# Two branches of the self-energy functional for a binary-disorder site

## Problem

Noninteracting spinless electrons hop on a Bethe lattice of infinite coordination number, whose semicircular band has half bandwidth $D$. Each site independently has energy $+U/2$ or $-U/2$, with fixed probability 1/2. The chemical potential is zero, so the band is half filled. For this model I assume $D$ = 1 eV and $U$ = 0.9 eV. The temperature is $T$ = 300 K.

1. Find the self-energy $\Sigma$ as a functional of the averaged local Green's function $G$, and identify the physical branch.
2. Find what the skeleton series converges to.
3. Locate the divergence of $d\Sigma/dG$, and compare its first appearance as $U$ grows with the opening of the gap.
4. Evaluate the results at the three lowest Matsubara frequencies.

## Solution

I measure frequencies in energy units, $\nu_n=(2n+1)\pi k_BT$, and take $\nu>0$; negative frequencies follow by complex conjugation. At infinite coordination the self-energy is local and the coherent-potential equations hold. At complex energy $z$, a site sees the rest of the lattice through the inverse bath propagator $a=z-D^2G/4$.

### 1. The functional and its branches

Averaging over the two site energies and using Dyson's equation, I get

$$G=\frac12\left[\frac1{a-U/2}+\frac1{a+U/2}\right]=\frac{a}{a^2-U^2/4},\qquad \Sigma=a-\frac1G=\frac{U^2}{4a}.\tag{1}$$

Substituting $a=\Sigma+1/G$ into the last expression gives $G\Sigma^2+\Sigma-U^2G/4=0$, with roots

$$\Sigma_\pm[G]=\frac{\pm\sqrt{1+U^2G^2}-1}{2G}.\tag{2}$$

At $z=i\nu$, particle-hole symmetry and causality let me write $a=ib$, $G=-ig$ and $\Sigma=-is$ with positive $b$, $g$ and $s$. Here $b$ and $s$ are energies and $g$ is an inverse energy. Equation (1) becomes

$$g=\frac{b}{b^2+U^2/4},\qquad s=\frac{U^2}{4b},\tag{3}$$

from which

$$r\equiv1+2G\Sigma=\frac{b^2-U^2/4}{b^2+U^2/4},\qquad 1+U^2G^2=1-U^2g^2=r^2.\tag{4}$$

With the nonnegative square root, (2) says $1+2G\Sigma_\pm=\pm|r|$. The physical self-energy is therefore $\Sigma_+$ for $b>U/2$ and $\Sigma_-$ for $b<U/2$. The branch changes where $1+U^2G^2=0$.

Differentiating the quadratic at fixed $U$ gives

$$\frac{d\Sigma}{dG}=\frac{U^2/4-\Sigma^2}{1+2G\Sigma}=\frac{U^2/4+s^2}{r}.\tag{5}$$

The numerator is positive, so the derivative diverges and changes sign at $b=U/2$, where $g=1/U$ and $s=U/2$ are both finite.

### 2. The skeleton series

The skeleton series is the expansion in $U$ at fixed $G$ that vanishes at $U=0$. This selects $\Sigma_+$:

$$\Sigma_+=\frac1{2G}\sum_{k\ge1}\binom{1/2}{k}(UG)^{2k}=\frac{U^2G}{4}-\frac{U^4G^3}{16}+\frac{U^6G^5}{32}-\dots$$

This binomial series converges for $|UG|\le1$, and (4) shows that $Ug\le1$. It thus converges at every Matsubara frequency, including those where $\Sigma_-$ is physical.

Writing $\Sigma_\pm=-is_\pm$, I find from (2) that $s_+s_-=U^2/4$ and $s_+\le s_-$. One root is the physical $U^2/(4b)$, so the other is $b$. For $b<U/2$ the series converges to the wrong value, $s_+=b$.

### 3. Divergence and gap

The lattice condition reads $b=\nu+D^2g/4$, or

$$\nu=b\left[1-\frac{D^2}{4b^2+U^2}\right].\tag{6}$$

For $\nu>0$ both factors are positive and increase with $b$. The solution $b(\nu)$ is therefore unique and increasing. Setting $b=U/2$ gives

$$\nu_*=\frac U2-\frac{D^2}{4U},\tag{7}$$

and $\Sigma_-$ is physical for $0<\nu<\nu_*$. In the atomic limit, $D=0$, this is $\nu_*=U/2$. On the lattice the interval exists for $U>D/\sqrt2$.

Solving $\nu_*=\nu_n$ for $U$, I find that the derivative at the $n$th frequency diverges at

$$U_n=\nu_n+\sqrt{\nu_n^2+D^2/2}.\tag{8}$$

The first divergence is at $U_0$, which tends to $D/\sqrt2$ as $T\to0$.

To locate the gap I let $\nu\to0^+$ in (6). For $U<D$ the bracket vanishes at $b=\tfrac12\sqrt{D^2-U^2}$, and $g=4b/D^2$. The density of states per site at the Fermi level is

$$\rho(0)=\frac g\pi=\frac{2\sqrt{D^2-U^2}}{\pi D^2},\tag{9}$$

which reaches zero at $U=D$.

For $U>D$, $b$ tends to zero instead. The function $z(a)=a+D^2a/(4a^2-U^2)$ has slope $1-D^2/U^2>0$ at $a=0$. By the inverse function theorem, $a$ and hence $G$ are real on an interval of real $z$ around zero, so the spectrum has a gap.

At $U=D$, (7) gives $\nu_*=D/4$. The first divergence thus precedes the gap opening when $\pi k_BT<D/4$, that is, for $T$ below 923 K.

### 4. Numbers

With $k_BT$ = 25.9 meV, the lowest frequency is $\nu_0$ = 0.0812 eV. Equation (7) gives

$$\nu_*=0.450\ \text{eV}-0.278\ \text{eV}=0.172\ \text{eV},$$

which lies between $\nu_0$ and $\nu_1$. I solve (6) numerically for $b$ and then use (2) to (5).

| $n$ | $\nu_n$ (eV) | $b$ (eV) | $g$ (1/eV) | $r$ | physical $s$ (eV) | series sum $s_+$ (eV) | $d\Sigma/dG$ (eV²) |
|---|---|---|---|---|---|---|---|
| 0 | 0.0812 | 0.351 | 1.08 | −0.245 | 0.578 | 0.351 | −2.19 |
| 1 | 0.244 | 0.519 | 1.10 | 0.141 | 0.390 | 0.390 | 2.52 |
| 2 | 0.406 | 0.664 | 1.03 | 0.371 | 0.305 | 0.305 | 0.797 |

The series gives the physical self-energy for $n\ge1$. At $n=0$ its sum is too small in magnitude by 39 percent, although the spectrum is still gapless, with $\rho(0)$ = 0.277 eV⁻¹ from (9).

The physical $s$ and the series sum $s_+$, plotted against $\nu$ for $U$ = 0.9 eV and $D$ = 1 eV, coincide above $\nu_*$ = 0.172 eV and separate below it. As $\nu$ decreases, $s$ rises smoothly through $U/2$, whereas $s_+$ turns down at a cusp and follows the unphysical root $b$. The points mark the three lowest Matsubara frequencies at $T$ = 300 K, of which only $\nu_0$ lies where the series gives the wrong value.

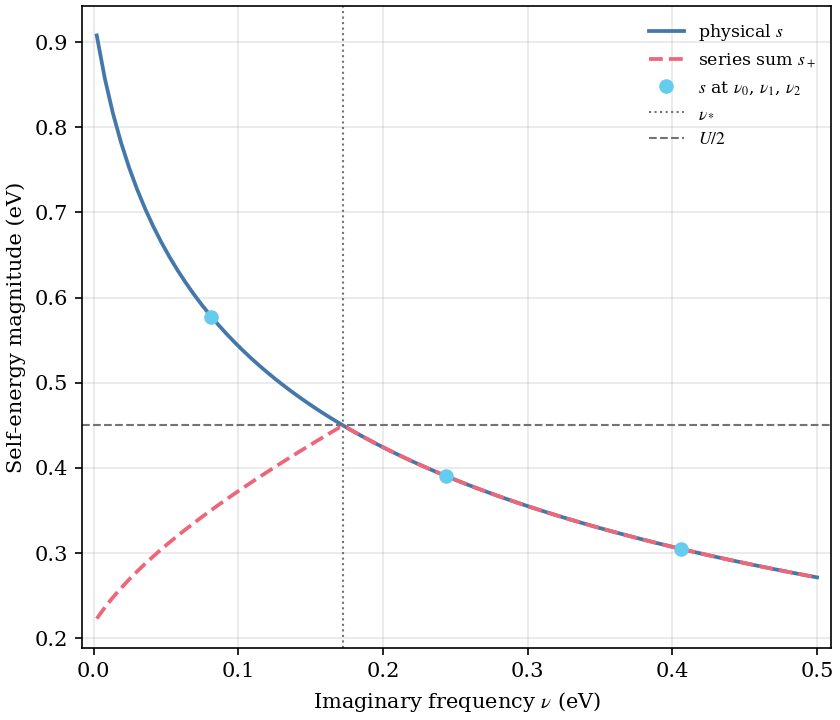

Raising $U$ from zero at this temperature, I meet the divergences (8) at $U_0$ = 0.793 eV, $U_1$ = 0.992 eV and $U_2$ = 1.22 eV. Two of them precede the gap opening at $U=D$ = 1 eV. As $T\to0$, the first moves down to $D/\sqrt2$ = 0.707 eV.